\section*{Question}

\textbf{Which temperatures remove a chlorinated layer from silicon without evaporating the silicon underneath?}

I am trying to understand the removal step of an ideal atomic layer etch. A silicon surface is chlorinated, so that its top layer is bound as a volatile chloride. The chlorine is pumped away, and the sample is held at a fixed temperature for a few seconds. I want at most a fraction $p$ of the chloride to be left at the end, and I want to lose at most $q$ monolayers of the silicon below it. Which temperatures meet both demands? Is it enough that the barrier for removing silicon is higher than the barrier for desorbing the chloride? I would like to see the answer derived in two different ways, with the assumptions of each.

\section*{Answer}

\subsection*{Model and result}

Count everything per surface site, so that one monolayer means one silicon atom per site. Call the chloride the product and the unmodified silicon the bulk. Write $k$ for Boltzmann's constant, $T$ for the absolute temperature and $t$ for the duration of the hold. The model has four premises.

\begin{enumerate}
\item At the start every site carries one unit of product, containing one silicon atom. No new product forms during the hold, and nothing that has left returns.
\item The temperature is constant during the hold, and nothing is removed before or after it.
\item A product unit leaves by itself over a barrier $E_{\mathrm{des}}>0$, and a bulk atom leaves over a barrier $E_O>0$. The two channels have a common frequency factor $\nu$. None of these three quantities depends on temperature or coverage.
\item The bulk channel runs at the same rate on covered and bare sites and does not affect the product. Each bulk atom that leaves is replaced by an equivalent one from below.
\end{enumerate}

The tolerances satisfy $0<p<1$ and $q>0$, and both refer to averages over the surface. Define
\begin{equation}
\Lambda=\ln\frac{1}{p},
\end{equation}
and take the hold to be long enough that
\begin{equation}\label{eq:range}
\nu t>\Lambda \qquad\text{and}\qquad \nu t>q .
\end{equation}
Both demands are then met if and only if
\begin{equation}\label{eq:window}
T_-\equiv\frac{E_{\mathrm{des}}}{k\ln(\nu t/\Lambda)}
\;\le\; T\;\le\;
\frac{E_O}{k\ln(\nu t/q)}\equiv T_+ ,
\end{equation}
and such a temperature exists if and only if
\begin{equation}\label{eq:exist}
\frac{E_O}{E_{\mathrm{des}}}\;\ge\; R\equiv\frac{\ln(\nu t/q)}{\ln(\nu t/\Lambda)} .
\end{equation}
The first derivation integrates rate equations in time. The second uses neither a rate equation nor a rate constant, and works with the statistics of the energies that a site reaches during the hold.

\subsection*{First derivation: rate equations}

Let $\theta(t')$ be the fraction of sites that still carry product at time $t'$, and let $n(t')$ be the bulk loss in monolayers. Take the two rate constants to have the Arrhenius form
\begin{equation}\label{eq:arrhenius}
\Gamma_d=\nu\,e^{-E_{\mathrm{des}}/kT},\qquad
\Gamma_O=\nu\,e^{-E_O/kT}.
\end{equation}
The product is a finite store whose units leave one by one, so its desorption is of first order in the coverage. The bulk surface is renewed as it is removed, so its loss is of zero order:
\begin{equation}\label{eq:rates}
\frac{d\theta}{dt'}=-\Gamma_d\,\theta,\qquad
\frac{dn}{dt'}=\Gamma_O,\qquad
\theta(0)=1,\quad n(0)=0 .
\end{equation}
At constant temperature both rate constants are independent of time. Separating variables in the first equation gives
\begin{equation}
\int_{\theta(t)}^{1}\frac{d\theta}{\theta}=\ln\frac{1}{\theta(t)}=\Gamma_d\,t ,
\end{equation}
and the second integrates directly. At the end of the hold,
\begin{equation}\label{eq:solution}
\theta(t)=e^{-\Gamma_d t},\qquad n(t)=\Gamma_O\,t .
\end{equation}

\textbf{Lower edge.} The demand $\theta(t)\le p$ is equivalent to $\Gamma_d t\ge\Lambda$: the hold must last at least $\Lambda$ lifetimes $1/\Gamma_d$ of the product. Inserting the rate constant and taking the logarithm,
\begin{equation}\label{eq:lower}
\nu t\,e^{-E_{\mathrm{des}}/kT}\ge\Lambda
\quad\Longleftrightarrow\quad
\frac{E_{\mathrm{des}}}{kT}\le\ln\frac{\nu t}{\Lambda}.
\end{equation}
By \eqref{eq:range} the logarithm is positive. We may therefore divide by it and multiply by $T$ without reversing the inequality, and the outcome is $T\ge T_-$. If instead $\nu t\le\Lambda$, the logarithm is zero or negative while $E_{\mathrm{des}}/kT$ is positive, and no finite temperature clears the surface to the required level.

\textbf{Upper edge.} The demand $n(t)\le q$ reads
\begin{equation}\label{eq:upper}
\nu t\,e^{-E_O/kT}\le q
\quad\Longleftrightarrow\quad
\frac{E_O}{kT}\ge\ln\frac{\nu t}{q}.
\end{equation}
This logarithm is also positive by \eqref{eq:range}, and the same rearrangement gives $T\le T_+$. If instead $\nu t\le q$, the demand is met at every temperature and there is no upper edge.

\textbf{Overlap.} Every step was an equivalence, so the admissible temperatures are the intersection of $T\ge T_-$ with $T\le T_+$, which is \eqref{eq:window}. The ratio of the edges is
\begin{equation}\label{eq:ratio}
\frac{T_+}{T_-}=\frac{E_O}{E_{\mathrm{des}}}\,
\frac{\ln(\nu t/\Lambda)}{\ln(\nu t/q)}
=\frac{1}{R}\,\frac{E_O}{E_{\mathrm{des}}}.
\end{equation}
The intersection contains a point if and only if this ratio is at least 1, which is \eqref{eq:exist}.

\subsection*{Second derivation: statistics of the highest energies}

Look at one site. In each channel it makes escape attempts at random instants, forming a Poisson process of mean frequency $\nu$. The probability of $m$ attempts during the hold is
\begin{equation}\label{eq:poisson}
P_m=e^{-M}\frac{M^m}{m!},\qquad M=\nu t .
\end{equation}
Each attempt has an energy $\varepsilon$, drawn independently from the canonical distribution of one classical harmonic oscillator. An attempt succeeds if its energy exceeds the barrier of its channel.

For an oscillator of angular frequency $\omega$, the orbit of energy $\varepsilon$ encloses the phase-space area $2\pi\varepsilon/\omega$. This area is linear in $\varepsilon$, so the density of states is constant and the normalised energy distribution is $e^{-\varepsilon/kT}/kT$ for $\varepsilon\ge0$. The probability that one attempt exceeds a level $E\ge0$ is
\begin{equation}\label{eq:tail}
s(E)=\int_E^\infty e^{-\varepsilon/kT}\,\frac{d\varepsilon}{kT}=e^{-E/kT}.
\end{equation}
We keep $E$ variable and find two marks on the energy axis, one for each tolerance. The barriers enter at the last step.

\textbf{The mark set by $p$.} Let the sequence of attempts in the product channel run through the whole hold, with those after the first success having no effect. The unit survives if none of the attempts exceeds the barrier, so its fate is decided by the largest energy $\varepsilon_{\max}$ in the sequence. Set $\varepsilon_{\max}=0$ when there is no attempt.

For $m$ independent attempts, the probability that all lie at or below $E$ is $[1-s(E)]^m$. Averaging over $m$ with the exponential series gives the cumulative distribution of the maximum:
\begin{equation}\label{eq:maximum}
\begin{aligned}
G(E)&\equiv\Pr(\varepsilon_{\max}\le E)
=e^{-M}\sum_{m=0}^{\infty}\frac{[M(1-s)]^m}{m!}\\
&=e^{-Ms}=\exp\!\left(-M e^{-E/kT}\right).
\end{aligned}
\end{equation}
This function rises strictly from $e^{-M}$ at $E=0$ towards 1. The condition $M>\Lambda$ in \eqref{eq:range} says that $e^{-M}<p$, so there is a single positive energy $\varepsilon_p$ with $G(\varepsilon_p)=p$. Taking the logarithm twice,
\begin{equation}\label{eq:markp}
\varepsilon_p=kT\ln\frac{M}{\Lambda}.
\end{equation}
This is the level that a fraction $1-p$ of the sites exceeds at least once. The mean fraction of product left is $G(E_{\mathrm{des}})$. Since $G$ is increasing, that fraction is at most $p$ if and only if $E_{\mathrm{des}}\le\varepsilon_p$.

\textbf{The mark set by $q$.} In the bulk channel every success removes an atom, so we need the number $j$ of attempts that exceed $E$. For a given $m$ this number is binomially distributed. Averaging over $m$ and putting $l=m-j$,
\begin{equation}\label{eq:count}
\begin{aligned}
Q_j&=\sum_{m=j}^{\infty}P_m\binom{m}{j}s^j(1-s)^{m-j}\\
&=e^{-M}\frac{(Ms)^j}{j!}\sum_{l=0}^{\infty}\frac{[M(1-s)]^l}{l!}
=e^{-Ms}\frac{(Ms)^j}{j!}.
\end{aligned}
\end{equation}
This is again a Poisson distribution, with mean and variance both equal to $Ms(E)$. The mean falls strictly from $M$ at $E=0$ towards zero. Since $M>q$, there is a single positive energy $\varepsilon_q$ that is exceeded $q$ times on average:
\begin{equation}\label{eq:markq}
Ms(\varepsilon_q)=q,\qquad \varepsilon_q=kT\ln\frac{M}{q}.
\end{equation}
The mean bulk loss is $Ms(E_O)$, and it is at most $q$ if and only if $E_O\ge\varepsilon_q$.

\textbf{Placing the barriers.} The two demands have become
\begin{equation}\label{eq:marks}
E_{\mathrm{des}}\le\varepsilon_p
\qquad\text{and}\qquad
\varepsilon_q\le E_O .
\end{equation}
Both marks are proportional to $T$. Heating moves them up the energy axis at the fixed ratio
\begin{equation}
\frac{\varepsilon_q}{\varepsilon_p}=\frac{\ln(M/q)}{\ln(M/\Lambda)}=R .
\end{equation}
The window opens when $\varepsilon_p$ reaches $E_{\mathrm{des}}$ and closes when $\varepsilon_q$ passes $E_O$. With $M=\nu t$, equations \eqref{eq:markp} and \eqref{eq:markq} put these events at $T_-$ and $T_+$, which proves \eqref{eq:window}.

If \eqref{eq:marks} holds at some temperature, then $E_O/E_{\mathrm{des}}\ge\varepsilon_q/\varepsilon_p=R$, so \eqref{eq:exist} is necessary. Conversely, suppose that \eqref{eq:exist} holds, and choose the temperature at which $\varepsilon_p=E_{\mathrm{des}}$. There $\varepsilon_q=RE_{\mathrm{des}}\le E_O$, so \eqref{eq:exist} is also sufficient.

\subsection*{What each route assumes}

\textbf{The rate equations} take the Arrhenius form \eqref{eq:arrhenius} and the reaction orders in \eqref{eq:rates} as premises. They need no picture of an attempt: $\nu$ is a prefactor, and the two energies are activation energies. They describe surface averages and do not fix how the loss is distributed among sites. For example, a mean loss $n<1$ arises if each site loses one atom with probability $n$ and none otherwise, with variance $n(1-n)$. It also arises from the Poisson distribution \eqref{eq:count}, with variance $n$.

\textbf{The statistical route} assumes Poisson timing, independent energies, a constant density of states and a sharp threshold for success. From these it derives the premises of the first route: equations \eqref{eq:maximum} and \eqref{eq:count}, taken at the two barriers for a running time $t'$, give a coverage and a mean loss that obey \eqref{eq:rates} with the constants \eqref{eq:arrhenius}. It also gives the distribution of the loss. Inside the window, the probability that a site loses any bulk atom is $1-Q_0\le1-e^{-q}$.

The role of Poisson timing can be isolated by giving every site the same whole number $M$ of attempts. The mean bulk loss is still $Ms(E_O)$, so $T_+$ is unchanged. The survival probability becomes $[1-s(E_{\mathrm{des}})]^M$, which is at most $p$ when $s(E_{\mathrm{des}})\ge1-e^{-x}$, with $x=\Lambda/M$. The logarithm $\ln(1/x)$ in $T_-$ is then replaced by $-\ln(1-e^{-x})$. From $1-e^{-x}=2e^{-x/2}\sinh(x/2)>xe^{-x/2}$ and $1-e^{-x}<x$ it follows that
\begin{equation}
0<-\ln\!\left(1-e^{-x}\right)-\ln\frac{1}{x}<\frac{\Lambda}{2M}.
\end{equation}
Regular timing thus lowers $T_-$, by raising its logarithm by less than $\Lambda/(2\nu t)$.

The constant density of states is what turns a common attempt frequency into a common prefactor. If an attempt pooled the energies of two oscillators, the density of states would be proportional to $\varepsilon$, and \eqref{eq:tail} would become
\begin{equation}
\int_E^\infty \frac{\varepsilon\,e^{-\varepsilon/kT}}{(kT)^2}\,d\varepsilon
=\left(1+\frac{E}{kT}\right)e^{-E/kT}.
\end{equation}
The factor in front of the exponential would then depend on the barrier and on the temperature.

\textbf{Both routes} use the four premises of the model and the range \eqref{eq:range}. The common prefactor can be dropped, because each edge involves one channel alone. With separate constant prefactors $\nu_d$ and $\nu_O$, the same steps give \eqref{eq:window} and \eqref{eq:exist} with the logarithms $\ln(\nu_d t/\Lambda)$ and $\ln(\nu_O t/q)$, provided both are positive.

The fourth premise enters the necessity of \eqref{eq:exist}. Suppose instead that the product shields its site, so that bulk atoms leave from the bare fraction $1-\theta$ alone. The loss is then
\begin{equation}\label{eq:shield}
n_{\mathrm{sh}}=\Gamma_O\int_0^t\left(1-e^{-\Gamma_d t'}\right)dt'
=\Gamma_O t\left[1-\frac{1-e^{-\Gamma_d t}}{\Gamma_d t}\right].
\end{equation}
The bracket is the time average of the bare fraction. It lies between 0 and 1, so every temperature in \eqref{eq:window} still meets both demands. The bracket and $\Gamma_O$ both increase with $T$, so a window exists with shielding if and only if $n_{\mathrm{sh}}\le q$ at $T_-$. There $\Gamma_d t=\Lambda$, and the bracket equals $c=1-(1-p)/\Lambda$. The condition $c\,\Gamma_O t\le q$ at $T_-$ becomes
\begin{equation}\label{eq:existsh}
\frac{E_O}{E_{\mathrm{des}}}\ge R_{\mathrm{sh}}\equiv\frac{\ln(c\,\nu t/q)}{\ln(\nu t/\Lambda)},
\end{equation}
and $R_{\mathrm{sh}}<R$ because $c<1$.

\subsection*{Is a higher bulk barrier enough?}

Return to the four original premises, and take tolerances tight enough that $\Lambda>q$. Splitting the numerator of $R$ gives
\begin{equation}\label{eq:split}
R=1+\frac{\ln(\Lambda/q)}{\ln(\nu t/\Lambda)}>1 .
\end{equation}
For a given hold time, therefore, $E_O>E_{\mathrm{des}}$ is not enough. The threshold falls towards 1 as the hold is lengthened, so any ratio $\rho=E_O/E_{\mathrm{des}}>1$ admits a window after a long enough time. Condition \eqref{eq:exist} reads $(\rho-1)\ln(\nu t/\Lambda)\ge\ln(\Lambda/q)$, or
\begin{equation}\label{eq:tmin}
t\ge t_{\min}=\frac{\Lambda}{\nu}\left(\frac{\Lambda}{q}\right)^{1/(\rho-1)} .
\end{equation}
At $t=t_{\min}$ the window is a single temperature. Substituting $t_{\min}$ into $T_-$ gives
\begin{equation}\label{eq:tstar}
T_*=\frac{E_O-E_{\mathrm{des}}}{k\ln(\Lambda/q)} .
\end{equation}
Both edges fall as $t$ grows, so $T_*$ is the highest temperature at which any hold time meets both demands.

The window also bounds the synergy $S$ of the etch cycle. Define $S$ as the removal per cycle, less what each of the two steps removes when run alone, divided by the removal per cycle. Assume that chlorination alone removes nothing. Heating alone removes $n$ monolayers, and the full cycle removes $1-\theta+n$. Inside the window,
\begin{equation}\label{eq:synergy}
S=\frac{1-\theta}{1-\theta+n}\ge\frac{1-p}{1-p+q},
\end{equation}
because $S$ decreases when either $\theta$ or $n$ increases.

\subsection*{Numbers for a model of chlorinated silicon}

Take the assumed parameters $\nu=10\ \mathrm{ps}^{-1}$, $E_{\mathrm{des}}=2.5$ eV and $E_O=4.5$ eV. The results below belong to this model and are not properties of real silicon. Ask for $p=0.01$ and $q=0.01$, so that $\Lambda=4.61$, and hold for $t=2$ s.

The two logarithms are $\ln(\nu t/\Lambda)=29.10$ and $\ln(\nu t/q)=35.23$. The threshold is $R=1.211$, which requires a bulk barrier of at least 3.03 eV. The model has $\rho=1.80$, so the window exists, and it runs from 997 K to 1482 K. Throughout it the synergy is at least 0.990. With shielding, $c=0.785$ and the threshold drops to $R_{\mathrm{sh}}=1.202$.

Without shielding, the edges and the threshold depend on the hold time as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $T_-$ (K) & $T_+$ (K) & $R$ \\
\hline
1 & 1021 & 1512 & 1.216 \\
2 & 997 & 1482 & 1.211 \\
5 & 967 & 1445 & 1.204 \\
10 & 945 & 1417 & 1.200 \\
\hline
\end{tabular}
\end{center}

Now lower the assumed bulk barrier to 3.0 eV and keep the other parameters. The ratio $\rho=1.200$ exceeds 1 but lies below the threshold for a hold of 2 s. Clearing the product still needs at least 997 K, while sparing the bulk allows at most 988 K, so no temperature meets both demands. By \eqref{eq:tmin} and \eqref{eq:tstar}, the window of this second model opens at a hold time of 9.54 s and a temperature of 946 K.

Which combinations of hold time and temperature meet both demands? The plot shows the edges against $t$ for $\nu=10\ \mathrm{ps}^{-1}$, $E_{\mathrm{des}}=2.5$ eV, $p=0.01$ and $q=0.01$, and the admissible points lie above the common lower edge $T_-$ and below the $T_+$ of each model. With $E_O=4.5$ eV the window is wide at every time shown, whereas with $E_O=3.0$ eV the edges cross at $t_{\min}$ and $T_*$, and only a narrow window opens at longer holds.

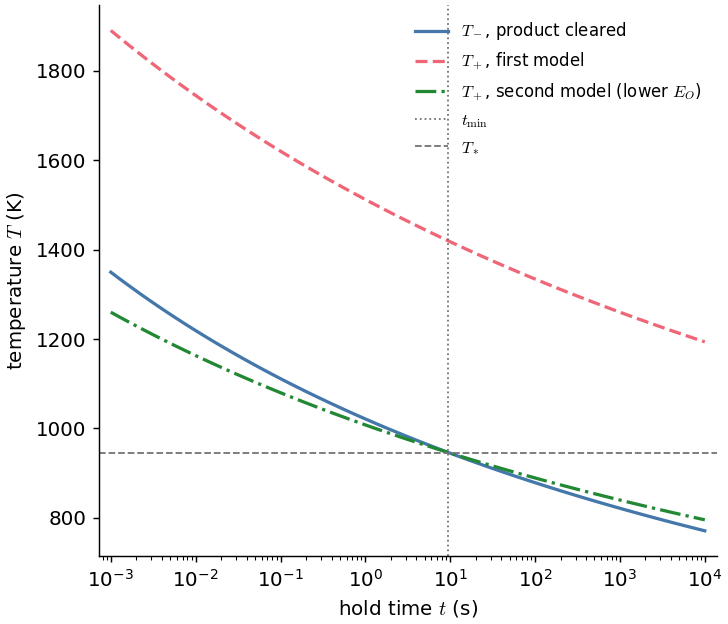

